Multiple growth rates with self-inhibited surface kinetics

Result

A precursor reaches a growing surface through a film coefficient h and is consumed there at the rate r = k C_s/(1 + K C_s)². Define

U = K C_b (scaled bulk concentration)
u = K C_s (scaled surface concentration)
D = k/h (ratio of surface to transport coefficient)

Three different isothermal steady states, and so three growth rates, exist if and only if both conditions hold:

(a) U > 8
(b) D₁ < D < D₂, where D₁ and D₂ are the local minimum and the local maximum of F(u) = (U − u)(1 + u)²/u on 0 < u < U.

In closed form,

D₁ = [U² + 20U − 8 − √(U(U − 8)³)]/8
D₂ = [U² + 20U − 8 + √(U(U − 8)³)]/8

The balance behind both derivations

C_b and C_s are the precursor concentrations in the bulk gas and at the surface, in mol/m³. The rate r counts moles of precursor consumed per area and time. Both k and h are in m/s, K is in m³/mol, and all three are positive.

The rate law follows from a dual-site model. The precursor adsorbs on single sites in equilibrium with the gas at the surface, so the coverage is θ = u/(1 + u) and the vacant fraction is 1 − θ = 1/(1 + u). An adsorbed molecule reacts irreversibly with a vacant neighbour site. With randomly occupied sites the rate is k_r θ(1 − θ) = k_r u/(1 + u)², which is the stated law with k = k_r K.

The derivative of u/(1 + u)² is (1 − u)/(1 + u)³. The rate therefore rises with concentration for u < 1 and falls for u > 1, where vacant sites are scarce. This is the self-inhibition.

At steady state, supply equals consumption:

h(C_b − C_s) = k C_s/(1 + K C_s)²

Multiplying by K/h gives

U − u = D u/(1 + u)²   (balance)

Every real solution lies in 0 < u < U:
– For u < 0 (u ≠ −1), the left side is positive and the right side negative. At u = −1 the right side is undefined.
– At u = 0, the left side is U and the right side is zero.
– For u ≥ U, the left side is zero or negative and the right side positive.

The growth rate is taken as proportional to r, with a fixed factor. Since r = h(C_b − C_s), different values of C_s give different growth rates. Counting growth rates is the same as counting solutions u.

Derivation 1: turning points of F

Solve the balance for D:

D = F(u) = (U − u)(1 + u)²/u

For given U and D, the steady states are the points where F takes the value D. F tends to +∞ as u → 0 from above and to 0 as u → U, so the count depends on where F rises and falls.

Step 1. The logarithmic derivative is

F′/F = −1/(U − u) + 2/(1 + u) − 1/u

Over the common denominator u(1 + u)(U − u), the numerator is

−u(1 + u) + 2u(U − u) − (1 + u)(U − u) = −(2u² − Uu + U)

Multiplying by F gives

F′(u) = −(1 + u) q(u)/u², with q(u) = 2u² − Uu + U

The sign of F′ is opposite to that of q.

Step 2. The discriminant of q is U² − 8U = U(U − 8). There are three cases.

– U < 8: q is positive everywhere, and F falls strictly from +∞ to 0. Each D > 0 is reached once.
– U = 8: q = 2(u − 2)², which vanishes at the single point u = 2. F still falls strictly, and each D > 0 is reached once.
– U > 8: q has two different real roots,

u₁ = [U − √(U² − 8U)]/4
u₂ = [U + √(U² − 8U)]/4

Their sum U/2 and product U/2 are positive, so both roots are positive. Since their sum is less than U, both are also less than U.

Step 3. For U > 8, F falls on (0, u₁), rises on (u₁, u₂) and falls on (u₂, U). Thus D₁ = F(u₁) is a local minimum, D₂ = F(u₂) is a local maximum, and D₁ < D₂. By continuity and monotonicity on each piece:

– D₁ < D < D₂: one solution on each piece, three in all.
– D = D₁ or D = D₂: two different solutions, one of them at a turning point.
– D < D₁ or D > D₂: one solution.

This proves the criterion.

The turning points also locate the middle state. From q = 0, U(u − 1) = 2u², so u₁ and u₂ both exceed 1. The middle state lies between them, on the self-inhibited branch.

Derivation 2: discriminant of the cubic

This route counts roots algebraically and uses no turning points.

Step 1. Put w = 1 + u and A = U + 1. Multiplying the balance by w² gives (A − w)w² = D(w − 1), or

w³ − A w² + D w − D = 0

At w = 0 the left side is −D, which is not zero, so the multiplication has added no root. Every real root therefore corresponds to a steady state with 0 < u < U.

Step 2. A real cubic w³ + bw² + cw + d has three different real roots if and only if its discriminant

Δ = [4(b² − 3c)³ − (2b³ − 9bc + 27d)²]/27

is positive. Insert b = −A, c = D and d = −D:

Δ = [4(A² − 3D)³ − (2A³ − 9AD + 27D)²]/27
  = −D[4D² − B D + 4A³]

With A = U + 1, the middle coefficient is B = U² + 20U − 8. Since D > 0, three states exist if and only if

Q(D) = 4D² − B D + 4(U + 1)³ < 0

Step 3. Q is an upward parabola in D. It takes negative values if and only if its own discriminant is positive. That discriminant factorises:

B² − [4(U + 1)]³ = U(U − 8)³

For U > 0 it is positive if and only if U > 8. This is condition (a).

Step 4. For U > 8, Q is negative strictly between its two roots

D = [B ± √(U(U − 8)³)]/8

Their sum B/4 and product (U + 1)³ are positive, so both roots are positive. This is condition (b) in closed form. For the same U, both derivations describe the same open interval of D, so its ends must agree: the smaller root is F(u₁) and the larger is F(u₂).

At U = 8 the two roots of Q merge at D = 27. The cubic is then (w − 3)³ = 0, and all three solutions coincide at u = 2.

For which combinations of U and D do three steady states exist? The plot shows the limits D₁ and D₂ against U, starting from their merging point at U = 8, D = 27; three states exist strictly between the two curves. As U grows, this interval widens and moves to larger D.

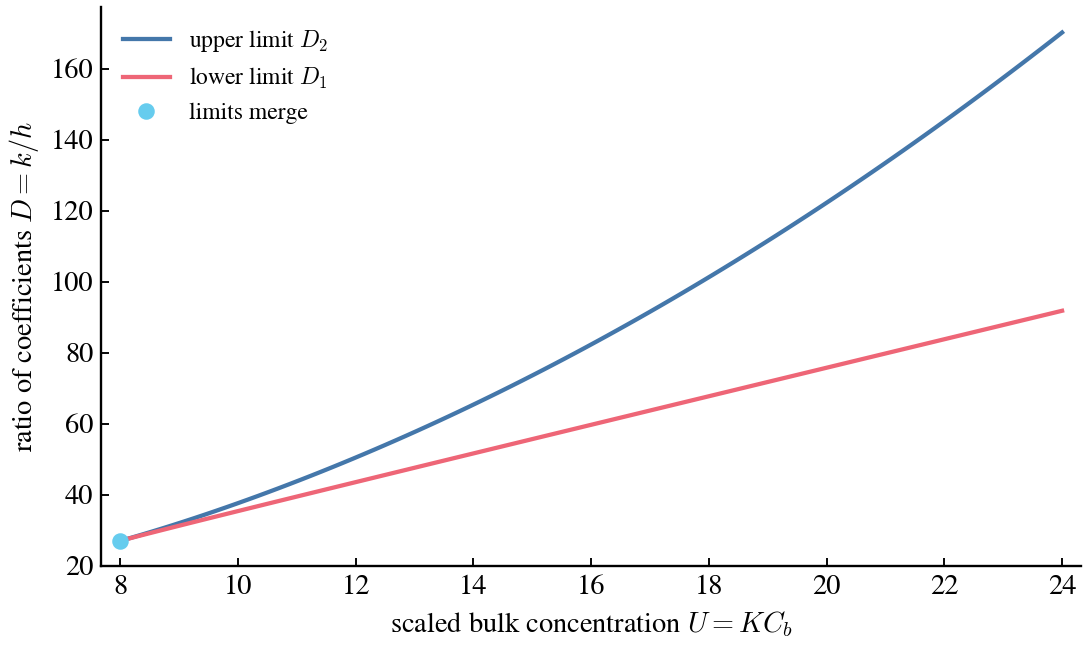

What each route assumes

Both routes share these premises:
– steady state, with one temperature for all states;
– a uniform surface with the stated rate law and no other consumption of precursor;
– a fixed C_b, so growth does not deplete the bulk gas;
– positive k, K and h that do not depend on C_s.

Derivation 1 also uses the differentiability of F, its limits at the ends of the interval, and the intermediate value theorem. It needs the balance solved for D, but not the roots for u at a given D.

Derivation 2 also uses the discriminant theorem for real cubics. It needs the balance to be a cubic polynomial, which follows from the linear film law and the squared denominator. It does not use the shape of F.

Neither route contains a time-dependent balance, so the criterion counts steady states without deciding their stability.

Scan for a generic dual-site precursor

The model is scanned at four values of U = K C_b.

U = 5: no window; one state for every k/h.
U = 8: no window; the extrema merge at k/h = 27.
U = 12: turning points u₁ = 1.27 and u₂ = 4.73; three states for 43.5 < k/h < 50.5.
U = 20: turning points u₁ = 1.13 and u₂ = 8.87; three states for 75.8 < k/h < 122.

The width of the window is D₂ − D₁ = √(U(U − 8)³)/4, which grows with U above 8. The last two windows do not overlap, so no single k/h gives three states at both U = 12 and U = 20.

Now set k/h = 100. This value lies above the window for U = 12 and inside the window for U = 20. The first three scan points have one state each, and the last has three. The balance at U = 20 gives the following solutions, with the growth rate expressed as a fraction of the transport limit h C_b, that is r/(h C_b) = 1 − u/U:

Low surface concentration: u = 0.367, rate fraction 0.982
Middle state: u = 4, rate fraction 0.800
High surface concentration: u = 13.6, rate fraction 0.318

The fastest of the three growth rates is 3.08 times the slowest, at the same temperature, bulk concentration and film coefficient.